# Sticky spheres and extended corresponding states: cooling a silica dispersion

## Problem

Octadecyl-coated silica spheres in tetradecane are modelled as a classical one-component fluid with a pairwise additive potential of mean force. The solvent is a structureless background at fixed chemical potential, so the pressure of the model is the osmotic pressure $\Pi$.

Each sphere has a hard core of diameter $\sigma$, coat included, and an attractive well of width $\Delta$. With $x=r/\sigma$ and $\lambda=1+\Delta/\sigma$,

$$u(x)=\begin{cases}\infty, & x<1,\\ -\varepsilon(T), & 1<x<\lambda,\\ 0, & x>\lambda.\end{cases}$$

The well is assumed to deepen on cooling as

$$\varepsilon(T)=Lk_B(T_0-T),\qquad T<T_0 .$$

Two monodisperse samples, A and B, share $\Delta$ and $\varepsilon(T)$ but differ in diameter.

| Quantity | Value | Status |
|---|---|---|
| Diameter $\sigma_A$ | 50 nm | given |
| Diameter $\sigma_B$ | 200 nm | given |
| Well width $\Delta$ | 0.5 nm | assumed |
| Depth coefficient $L$ | 50 | assumed |
| Onset temperature $T_0$ | 320 K | assumed |
| Gas–liquid critical value $\tau_c$ of the parameter $\tau$ of part (a) | 0.113 | assumed |
| Working temperature $T_1$ | 297 K | given |
| Working volume fraction $\phi$ | 0.05 | given |

All numerical results belong to this model and its assumed parameters.

**(a)** Find the reduced second virial coefficient $B_2^*$ of the square well. Show that any attractive well, narrowed at fixed $B_2^*$, becomes a delta shell described by one parameter $\tau$.

**(b)** Show that the reduced equation of state then depends on $\phi$ and $B_2^*$ alone. State the premises.

**(c)** Find the third virial coefficient, its sticky limit and the first correction in the range.

**(d)** Find the critical $B_2^*$, and the Boyle and critical temperatures of A and B.

**(e)** Sample A is at $T_1$ and $\phi$. At what temperature is B in the corresponding state? Find $\Pi$ and the zero-wavevector structure factor $S(0)$ of both, with the virial series cut after $B_3$.

**(f)** At that state, compare the third virial coefficients of A, B and a system C. System C has the $\sigma$ and $\Delta$ of A, but a linear ramp in place of the square well.

## Solution

### Conventions

Write $\beta=1/k_BT$. The particle volume is $v=\pi\sigma^3/6$, the number density is $\rho$, and $\phi=\rho v$. The Mayer function is $f=e^{-\beta u}-1$. The virial series reads

$$Z\equiv\frac{\beta\Pi}{\rho}=1+b_2\phi+b_3\phi^2+\dots,\qquad b_n=\frac{B_n}{v^{n-1}},$$

$$B_2=-\frac12\int f\,d^3r,\qquad B_3=-\frac13\iint f(r)\,f(r')\,f(|\mathbf r-\mathbf r'|)\,d^3r\,d^3r' .$$

The effective diameter is defined by the Barker–Henderson integral over the repulsive part of the potential:

$$\sigma_{\rm eff}=\int_0^\infty\left(1-e^{-\beta u_{\rm rep}}\right)dr .$$

A hard core gives $\sigma_{\rm eff}=\sigma$. The hard-sphere reference value is therefore $B_2^{\rm HS}=2\pi\sigma_{\rm eff}^3/3=4v$, and

$$B_2^*\equiv B_2/B_2^{\rm HS}=b_2/4 .$$

### (a) From the well to the delta shell

Take any attractive well confined to $1<x<\lambda$. Split the Mayer function into core and shell:

$$f(x)=-H(x)+w(x).$$

Here $H=1$ for $x<1$ and $H=0$ otherwise. The shell function is $w=e^{-\beta u}-1\ge0$ inside the well and zero elsewhere. Define its moments

$$m_k=\int_1^\lambda w(x)\,x^k\,dx .$$

Integration over core and shell gives

$$B_2=-2\pi\sigma^3\int_0^\infty f\,x^2\,dx=\frac{2\pi\sigma^3}{3}\,(1-3m_2).$$

Define Baxter's parameter by $\tau=1/(12m_2)$. Then

$$B_2^*=1-\frac{1}{4\tau}. \tag{1}$$

Hard spheres have $\tau\to\infty$; stronger attraction means smaller $\tau$.

**Square well.** The shell function is constant, so

$$m_k=\left(e^{\beta\varepsilon}-1\right)\frac{\lambda^{k+1}-1}{k+1}. \tag{2}$$

Setting $k=2$ gives the mapping onto $\tau$:

$$B_2^*=1-(\lambda^3-1)\left(e^{\beta\varepsilon}-1\right),\qquad \tau=\frac{1}{4(\lambda^3-1)\left(e^{\beta\varepsilon}-1\right)}. \tag{3}$$

**Narrow-well limit.** Let $g(x)$ be continuous. The weight $wx^2$ is non-negative, so the mean value theorem gives

$$\int_1^\lambda w\,g\,dx=\int_1^\lambda wx^2\,\frac{g}{x^2}\,dx=\frac{1}{12\tau}\,\frac{g(\xi)}{\xi^2},\qquad 1\le\xi\le\lambda .$$

Let $\lambda\to1$ at fixed $\tau$. Then $\xi\to1$, and the integral tends to $g(1)/12\tau$ for every well shape. Hence

$$f(r)\;\to\;-H(r/\sigma)+\frac{\sigma}{12\tau}\,\delta(r-\sigma), \tag{4}$$

with the delta shell just outside the core. Depth, width and shape enter this limit through $\tau$ alone.

### (b) Corresponding states

The Boltzmann factor of a pair is $(1-H)+w$. Insert it in the configuration integral of $N$ spheres in a volume $V$ of fixed shape:

$$Q_N=\int d^{3N}r\prod_{i<j}\left[1-H(x_{ij})+w(x_{ij})\right].$$

Multiply out, and call each factor $w$ a bond. Every term is a graph $\Gamma$ with some number $n$ of bonds. Integrate first over all coordinates except the bond lengths $x_1,\dots,x_n$:

$$Q_N=\sigma^{3N}\sum_\Gamma\int G_\Gamma(x_1,\dots,x_n)\prod_{b=1}^{n}w(x_b)\,dx_b .$$

$G_\Gamma$ is the reduced volume of overlap-free configurations per unit bond lengths. It is geometric: it depends on $N$ and $V/\sigma^3$, and not on the well.

Two premises are needed.

1. The model keeps those graphs for which $G_\Gamma$ has a finite limit as all $x_b\to1$, and omits the rest. A cluster of $p\ge3$ spheres has $3p-6$ internal coordinates. With more than $3p-6$ bonds its bond lengths are dependent, so this premise excludes it.
2. The retained sum has a thermodynamic limit.

By (4), each bond sets its length to contact and supplies a factor $1/12\tau$:

$$Q_N\to\sigma^{3N}\sum_\Gamma G_\Gamma(1,\dots,1)\,(12\tau)^{-n}.$$

Thus $Q_N/V^N$ is a function of $N$, $V/\sigma^3$ and $\tau$. By premise 2 the excess free energy per particle is

$$\frac{\beta F_{\rm ex}}{N}=-\frac1N\ln\frac{Q_N}{V^N}\to a(\phi,\tau).$$

Differentiation with respect to volume at fixed $T$, hence at fixed $\tau$, gives

$$\beta\Pi v=\phi\,Z(\phi,\tau),\qquad Z=1+\phi\,\frac{\partial a}{\partial\phi}. \tag{5}$$

By (1), $\tau$ and $B_2^*$ determine each other. Systems with equal $\phi$ and equal $B_2^*$ therefore have equal $Z$ in this limit. This is the **extended law of corresponding states**.

The **sticky-sphere mapping** assigns the equation of state (5) to a well of finite width, with $\tau$ chosen to reproduce its $B_2^*$. Parts (d) and (e) adopt this mapping.

### (c) Third virial coefficient

Take $\lambda\le2$; the premises of (b) are not needed here. Measure lengths in units of $\sigma$, and let $I$ be the double integral of $fff$ in $B_3$. Since $v=\pi\sigma^3/6$,

$$b_3=-\frac{12}{\pi^2}\,I,\qquad I=-I_{HHH}+3I_{HHw}-3I_{Hww}+I_{www}.$$

The subscripts name the factor on each side of the triangle of particles.

**Two or three core factors.** The convolution of two $H$ factors is the overlap volume of two unit-radius spheres at distance $x\le2$:

$$\Omega(x)=2\pi\int_{x/2}^1(1-z^2)\,dz=\frac{\pi}{12}\left(16-12x+x^3\right).$$

Integrate it against the third factor:

$$I_{HHH}=4\pi\int_0^1\Omega\,x^2\,dx=\frac{5\pi^2}{6},$$

$$I_{HHw}=4\pi\int_1^\lambda w\,\Omega\,x^2\,dx=\frac{\pi^2}{3}\left(16m_2-12m_3+m_5\right).$$

**Two or three shell factors.** Use the side lengths $x,y,z$ as variables. The measure is $8\pi^2xyz\,dx\,dy\,dz$ on $|x-y|\le z\le x+y$. With $x$ and $y$ in the shell, the core side $z$ runs from $|x-y|$ to 1:

$$I_{Hww}=8\pi^2\iint w(x)\,w(y)\,xy\,\frac{1-(x-y)^2}{2}\,dx\,dy=4\pi^2\left(m_1^2-2m_1m_3+2m_2^2\right).$$

Three lengths between 1 and 2 satisfy the triangle inequalities, so the last integral factorises:

$$I_{www}=8\pi^2m_1^3 .$$

Collect the four terms:

$$b_3=10-12\left(16m_2-12m_3+m_5\right)+144\left(m_1^2-2m_1m_3+2m_2^2\right)-96\,m_1^3. \tag{6}$$

**Expansion in the range.** Let $\langle\cdots\rangle$ be the average with normalised weight $wx^2/m_2$. The mean reduced gap of a bond is

$$h=\langle x-1\rangle=\frac{m_3}{m_2}-1,\qquad 0\le h\le\lambda-1 .$$

Then

$$m_k=m_2\left\langle x^{k-2}\right\rangle=\frac{1+(k-2)h}{12\tau}+O\!\left((\lambda-1)^2\right).$$

Insert this in (6), at fixed $\tau$:

$$b_3=b_3^{(0)}+h\,b_3^{(1)}+O\!\left((\lambda-1)^2\right), \tag{7}$$

$$b_3^{(0)}=10-\frac5\tau+\frac1{\tau^2}-\frac1{18\tau^3},\qquad b_3^{(1)}=\frac9\tau-\frac2{\tau^2}+\frac1{6\tau^3}.$$

The limit $b_3^{(0)}$ depends on $\tau$ alone, as (5) requires. Width and shape first enter through $h$.

### (d) Critical point and temperatures

The critical point satisfies $\partial\Pi/\partial\phi=\partial^2\Pi/\partial\phi^2=0$ at fixed $T$. By (5), these are two equations in $\phi$ and $\tau$ that contain no other parameter. All mapped systems therefore share one critical volume fraction and one $\tau_c$.

With the assumed $\tau_c$, equation (1) gives

$B_{2,c}^*=1-1/(4\tau_c)=$ **−1.2**.

To find the temperature at which a sample reaches a chosen $\tau$, invert (3) and use $\beta\varepsilon=L(T_0/T-1)$:

$$\beta\varepsilon=\ln\left[1+\frac{1}{4\tau(\lambda^3-1)}\right],\qquad T=\frac{T_0}{1+\beta\varepsilon/L}. \tag{8}$$

Cooling raises $\beta\varepsilon$ and lowers $\tau$ monotonically. The Boyle point, $B_2^*=0$, lies at $\tau=1/4$. This exceeds $\tau_c$, so a cooled sample passes it first.

| | A | B |
|---|---|---|
| $\Delta/\sigma$ | 0.0100 | 0.00250 |
| $\lambda^3-1$ | 0.03030 | 0.007519 |
| $\beta\varepsilon$ at the Boyle point | 3.53 | 4.90 |
| Boyle temperature | 298.9 K | 291.5 K |
| $\beta\varepsilon$ at $\tau_c$ | 4.30 | 5.69 |
| Critical temperature $T_c$ | **294.6 K** | **287.3 K** |

The larger spheres must be cooled 7.3 K further to become critical. For $\Delta\ll\sigma$ at fixed $\tau$, $\lambda^3-1\simeq3\Delta/\sigma$, and (8) becomes

$$\beta\varepsilon\simeq\ln\frac{\sigma}{12\tau\Delta}.$$

The depth needed for a given $\tau$ thus grows logarithmically as the relative range shrinks. This form predicts that the two critical values of $\beta\varepsilon$ differ by $\ln(\sigma_B/\sigma_A)=$ 1.386. Equation (8) gives 1.384.

### (e) Corresponding states of A and B

**Sample A at $T_1$.** The energies are

- $\varepsilon=Lk_B(T_0-T_1)=$ 1.59 × 10⁻²⁰ J,
- $k_BT_1=$ 4.10 × 10⁻²¹ J,
- $\beta\varepsilon=$ 3.872.

Equation (3) gives $\tau=$ 0.1754 and $B_2^*=$ −0.425. In absolute terms, $B_2=4v_AB_2^*=$ −1.11 × 10⁵ nm³. Since $\tau>\tau_c$, the sample is above its critical temperature.

**Sample B.** At $T_1$ it has $B_2^*=$ 0.646, so equal temperature does not give a corresponding state. Equal $\tau$ requires, by (8),

$\beta\varepsilon=$ 5.250, that is $T_2=$ **289.6 K**.

**Shared reduced properties.** Equations (1) and (7) give $b_2=4-1/\tau=$ −1.70 and $b_3^{(0)}=$ 3.70. The compressibility theorem states $1/S(0)=\partial(\beta\Pi)/\partial\rho$ at fixed $T$. With the series cut after $B_3$,

$$Z=1+b_2\phi+b_3^{(0)}\phi^2,\qquad \frac1{S(0)}=1+2b_2\phi+3b_3^{(0)}\phi^2 .$$

At $\phi=$ 0.05, both samples have $Z=$ **0.924** and $S(0)=$ **1.17**. The pressure lies below the ideal value $\rho k_BT$, and long-wavelength density fluctuations exceed those of an ideal gas.

The curves $\tau(T)$ of A and B run parallel on a logarithmic axis: by (3), with the same $\Delta$ and $\varepsilon(T)$, the value for B is 4.03 times that for A at every temperature. On cooling, B therefore reaches the Boyle point, the corresponding state and the critical value each at a lower temperature than A. The two samples meet the level of the corresponding state, $\tau=$ 0.1754, at $T_1=$ 297 K and $T_2=$ 289.6 K respectively.

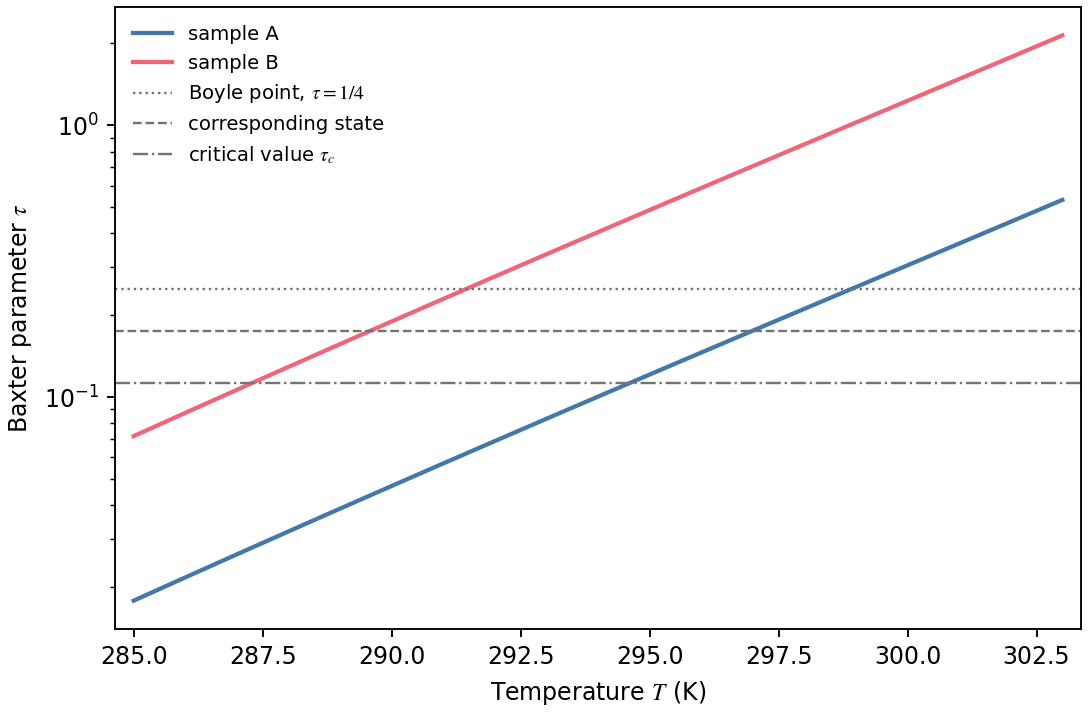

**Absolute pressures.** Use $\rho=\phi/v$ and $\Pi=Z\rho k_BT$.

| | A at $T_1$ | B at $T_2$ |
|---|---|---|
| $v$ | 6.54 × 10⁻²³ m³ | 4.19 × 10⁻²¹ m³ |
| $\rho$ | 7.64 × 10²⁰ m⁻³ | 1.19 × 10¹⁹ m⁻³ |
| $k_BT$ | 4.10 × 10⁻²¹ J | 4.00 × 10⁻²¹ J |
| $\Pi$ | **2.90 Pa** | **0.0441 Pa** |

The units combine as m⁻³ × J = Pa. The common factor $Z$ cancels from the ratio, which is therefore independent of where the series is cut:

$\Pi_A/\Pi_B=(T_1/T_2)(\sigma_B/\sigma_A)^3=$ 65.6.

### (f) Effect of width and shape

System C has $u=-\varepsilon_C(\lambda-x)/(\lambda-1)$ for $1<x<\lambda$. It matches A when $m_2=1/12\tau$:

$$\int_1^\lambda\left[\exp\left(\beta\varepsilon_C\,\frac{\lambda-x}{\lambda-1}\right)-1\right]x^2\,dx=\frac1{12\tau}.$$

The left side increases monotonically with $\beta\varepsilon_C$, so the root is unique. Numerical solution gives $\beta\varepsilon_C=$ 5.606.

The moments of A and B follow from (2), and those of C by quadrature. All three systems have the same $B_2^*$.

| System | $\beta\varepsilon$ at contact | $h$ | $b_3$ from (6) | $b_3^{(0)}+h\,b_3^{(1)}$ |
|---|---|---|---|---|
| A, square well | 3.87 | 0.00502 | 3.789 | 3.789 |
| B, square well | 5.25 | 0.00125 | 3.725 | 3.725 |
| C, ramp | 5.61 | 0.00168 | 3.732 | 3.732 |
| Sticky limit | $\infty$ | 0 | 3.703 | 3.703 |

The departures from the sticky value follow $h\,b_3^{(1)}$, with $b_3^{(1)}=$ 17.2. Sample A has the largest mean gap and the largest departure, 2.3 % of $b_3^{(0)}$. At the working volume fraction this changes the third-virial term of $Z$ by $(b_3-b_3^{(0)})\phi^2=$ 2.2 × 10⁻⁴.

Through third virial order, the three systems differ in depth, relative width or shape, yet at this $\phi$ and $B_2^*$ each has the $Z$ of the sticky fluid to better than one part in a thousand.